# Choosing the step factor for an angle search

A program must find the glancing angle at which 10 keV electrons, reflected from two neighbouring terrace levels, cancel. In the model, each level covers half the surface, the levels are 0.283 nm apart, and the beam has one sharply defined angle. The mirror-reflected (specular) intensity $I$ then falls to zero at the lowest antiphase angle, 0.618°.

The search starts at 0.85°. **It must end within 0.01° of the target after at most two corrections.** Choose the step factor $m$ from 1, 2, 3 and 4, and state the margin.

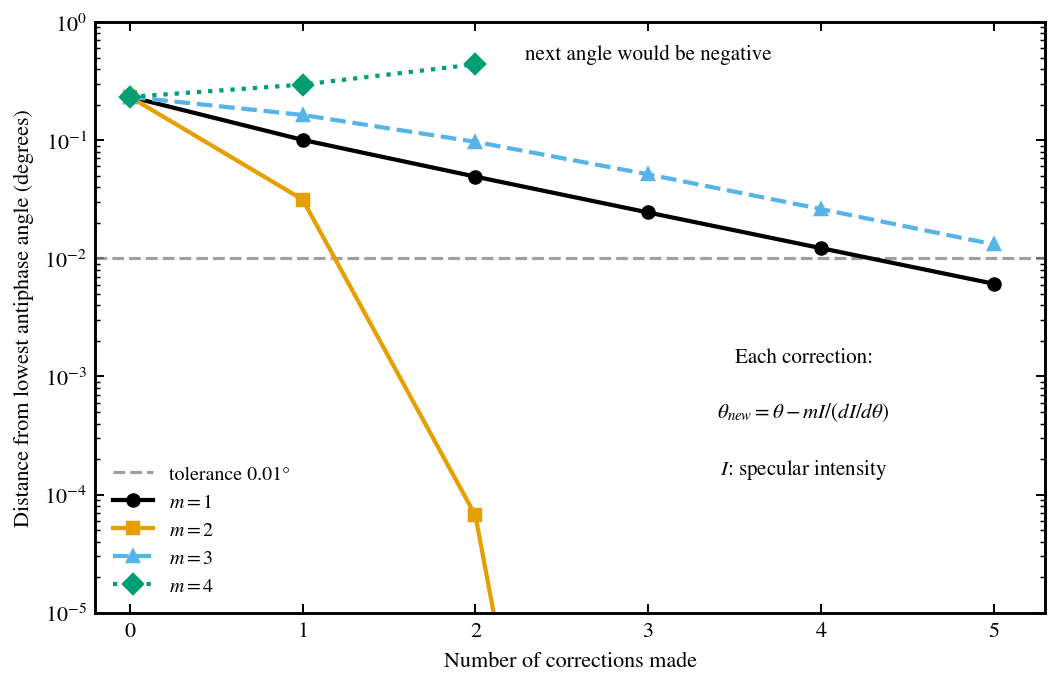

**Making the choice**

Go to two corrections on the horizontal axis and look for a marker below the grey dashed line. Only one curve qualifies. Divide the tolerance by the height of that marker: the margin is a factor of roughly 150. One correction would not do, since the same curve is then still about three times too high.

**Why this factor works**

Let $\delta$ be the signed distance from the target angle. Close to the target, $I \approx C\delta^2$, with $C$ a constant, so the slope is $2C\delta$ and $I/(dI/d\theta) \approx \delta/2$. One correction therefore gives

$$\delta_{\text{new}} \approx \left(1-\frac{m}{2}\right)\delta.$$

The chosen factor makes the bracket vanish. The black and light-blue curves show the brackets $+\tfrac12$ and $-\tfrac12$: towards the right they fall equally steeply, but the light-blue search jumps across the target each time. For $m=4$ the bracket is $-1$, which promises no progress. The teal curve even rises, because this far from the target $I/(dI/d\theta)$ is larger than $\delta/2$ and each jump overshoots further.

**Decision:** set $m=2$ and stop after two corrections. In an experiment, subtract any constant background from $I$ first. Otherwise the slope vanishes at the minimum while $I$ does not, and the correction can become huge just where it should be small.